# Symmetric ABA triblock and its half diblock: lamellar period and free energy

**Result.** Cut an ABA triblock of $2N$ segments at its centre to obtain two AB diblocks of $N$ segments. In the leading strong-segregation limit, with loops and bridges free to equilibrate, the triblock melt has the period of the diblock melt and twice its free energy per molecule:

$$D=\left(\frac{32\,\gamma v a^2N^2}{\pi^2k_BT}\right)^{1/3},\qquad F_{ABA}=2F_{AB}=\frac{6\gamma Nv}{D}.$$

Loops reach this minimum. An imposed non-zero fraction of bridges does not.

**Conventions.** $\gamma$ is the A/B interfacial tension, $v$ the segment volume and $a$ the statistical segment length, so that a free block of $M$ segments has mean-square end-to-end distance $Ma^2$. Both species share $v$ and $a$. $F$ is the interfacial plus stretching free energy. A loop has both ends of its midblock on the same interface; a bridge joins the two interfaces of a B domain.

## Problem

A model melt of the P2VP-*b*-PS-*b*-P2VP kind (A = P2VP, B = PS) forms dense lines from lamellae standing on a substrate. The surfaces are taken to add no energy, so one period is one line pitch.

| Quantity | Value | Status |
|---|---|---|
| Segments per triblock, $2N$ | 800 | given |
| A fraction, $f$ | 0.5 | given |
| Temperature, $T$ | 450 K | given |
| Segment length, $a$ | 0.7 nm | assumed |
| Segment volume, $v$ | 0.15 nm³ | assumed |
| Interfacial tension, $\gamma$ | 0.004 J/m² | assumed |

Find (a) the pitch and the width of the A lines, (b) the free energy per triblock and per half diblock, and (c) the pitch and free energy if every midblock is forced to bridge.

**Answers for the model.** (a) 29.1 nm and 14.5 nm. (b) 7.97 $k_BT$ and 3.99 $k_BT$. (c) 28.1 nm and 8.25 $k_BT$.

## Solution

### Premises

The lamellae are flat, the interfaces are thin, and all junctions lie on them. Each domain is filled at uniform density. The leading theory keeps the interfacial energy and the stretching energy normal to the layers,

$$E=\frac{3k_BT}{2a^2}\int\left(\frac{dz}{ds}\right)^2ds,$$

where $s$ counts segments along a block.

### A lower bound for loops and bridges

Consider a B domain of thickness $2h$ filled by midblocks of $2M$ segments. Let $u(s)$ be the distance from a segment to the nearer interface. Then $|du/ds|=|dz/ds|$ except where the path crosses the midplane, and $u(0)=u(2M)=0$ for loops and bridges alike.

Put $k=\pi/(2M)$ and $u=w\sin ks$. Differentiation gives

$$u'^2-k^2u^2=w'^2\sin^2ks+k\,\frac{d}{ds}\left(u^2\cot ks\right).$$

The last term integrates to zero, because $u^2\cot ks$ vanishes at both ends for a path of finite energy. Hence

$$\int_0^{2M}u'^2ds\ \ge\ \frac{\pi^2}{4M^2}\int_0^{2M}u^2ds,$$

with equality if and only if $u=\zeta\sin ks$, where $\zeta$ is a constant.

Uniform filling fixes the average of the right-hand integral over all midblocks:

$$\left\langle\int_0^{2M}u^2ds\right\rangle=\frac{2M}{h}\int_0^hu^2du=\frac{2Mh^2}{3}.$$

The mean midblock energy therefore obeys

$$\langle E\rangle\ \ge\ \frac{\pi^2k_BT\,h^2}{4Ma^2}.$$

A block of $M$ segments with one free end obeys the same argument on $0\le s\le M$, since $\cot ks=0$ at $s=M$. Its bound is half as large, $\pi^2k_BTh^2/(8Ma^2)$.

### Loops reach the bound

Take loops $u=\zeta\sin ks$ with maximum depths distributed as

$$g(\zeta)=\frac{\zeta}{h\sqrt{h^2-\zeta^2}},\qquad 0<\zeta<h.$$

Each loop passes a depth $u<\zeta$ twice, so the mean number of segments per unit depth is

$$\int_u^h g(\zeta)\,\frac{4M}{\pi\sqrt{\zeta^2-u^2}}\,d\zeta=\frac{2M}{h}.$$

This is independent of $u$: the loops fill the domain uniformly and meet the bound. Cutting every loop at $s=M$ gives diblock B blocks that meet theirs. The end blocks of the triblock are the A blocks of the diblock, and the same distribution of free-end depths meets their bound.

A bridge crosses the midplane, so it can satisfy the equality condition only with $\zeta=h$. A fraction $p>0$ of such bridges would contribute $4Mp/(\pi\sqrt{h^2-u^2})$ segments per unit depth. This exceeds the permitted $2M/h$ near $u=h$. No arrangement with $p>0$ attains the bound.

### Period and free energy

The half-thicknesses are $h_A=fD/2$ and $h_B=(1-f)D/2$; the half diblock has blocks of $fN$ and $(1-f)N$ segments. Two end blocks and one midblock give the stretching energy

$$\frac{\pi^2k_BT}{4a^2}\left[\frac{h_A^2}{fN}+\frac{h_B^2}{(1-f)N}\right]=\frac{\pi^2k_BT\,D^2}{16Na^2}.$$

A period contains two interfaces, so the melt has interfacial area $2/D$ per volume. A triblock of volume $2Nv$ owns the area $4Nv/D$. Thus

$$F_{ABA}(D)=\frac{4\gamma Nv}{D}+\frac{\pi^2k_BT\,D^2}{16Na^2}=2F_{AB}(D).$$

The factor 2 does not shift the minimum, which proves the equality of the periods. Setting $dF_{ABA}/dD=0$ gives the stated $D$. At that point the stretching term is half the interfacial term, so $F_{ABA}=6\gamma Nv/D$.

### (a) Pitch

The half diblock has $N=$ 400 segments, and $\gamma/(k_BT)=$ 0.644 nm⁻². Hence

$$D=\left[\frac{32\,(0.644\ \mathrm{nm^{-2}})(0.15\ \mathrm{nm^3})(0.7\ \mathrm{nm})^2(400)^2}{\pi^2}\right]^{1/3}=29.1\ \mathrm{nm}.$$

The A lines have width $fD=$ 14.5 nm. Since $D\propto N^{2/3}$, a diblock with the full length of the triblock would have the period $2^{2/3}D=$ 46.1 nm.

### (b) Free energy

$$F_{ABA}=\frac{6\,(0.004\ \mathrm{J\,m^{-2}})(400)(0.15\ \mathrm{nm^3})}{29.1\ \mathrm{nm}}=309\ \mathrm{meV}.$$

This equals 7.97 $k_BT$ per triblock. The half diblock has 155 meV, or 3.99 $k_BT$.

### (c) Every midblock a bridge

A bridge of $2M$ segments spans $2h$. By the Cauchy–Schwarz inequality its energy is at least

$$\frac{3k_BT}{2a^2}\,\frac{(2h)^2}{2M}=\frac{3k_BT\,h^2}{Ma^2}.$$

Uniformly stretched bridges attain this value and fill the domain uniformly. The midblock energy is thus $12/\pi^2$ times that of the equilibrated loops at the same $D$, while the end blocks are unchanged. The total stretching energy is multiplied by

$$r=f+\frac{12}{\pi^2}(1-f)=1.11.$$

Minimising again gives

$$D_{\mathrm{bridge}}=r^{-1/3}D=28.1\ \mathrm{nm},\qquad F_{\mathrm{bridge}}=r^{1/3}F_{ABA}=320\ \mathrm{meV},$$

or 8.25 $k_BT$ per triblock. Forced bridging reduces the pitch and raises the free energy, so the equivalence with the half diblock fails when every midblock is forced to bridge.

The equilibrated triblock is compared with its half diblock and with the all-bridge triblock through the free energy per molecule as a function of the period $D$, for $2N=$ 800, $f=$ 0.5, $T=$ 450 K, $a=$ 0.7 nm, $v=$ 0.15 nm³ and $\gamma=$ 0.004 J/m². The equilibrated triblock and the half diblock have their minima at the same period, marked by the vertical line, although the triblock curve is twice as high throughout. Forcing every midblock to bridge raises the triblock curve, more strongly at large $D$, and moves its minimum to a slightly smaller period.

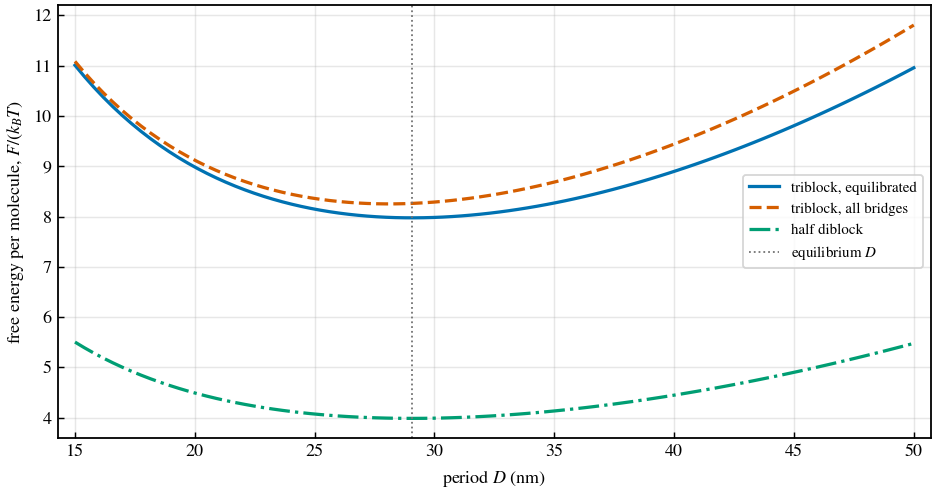

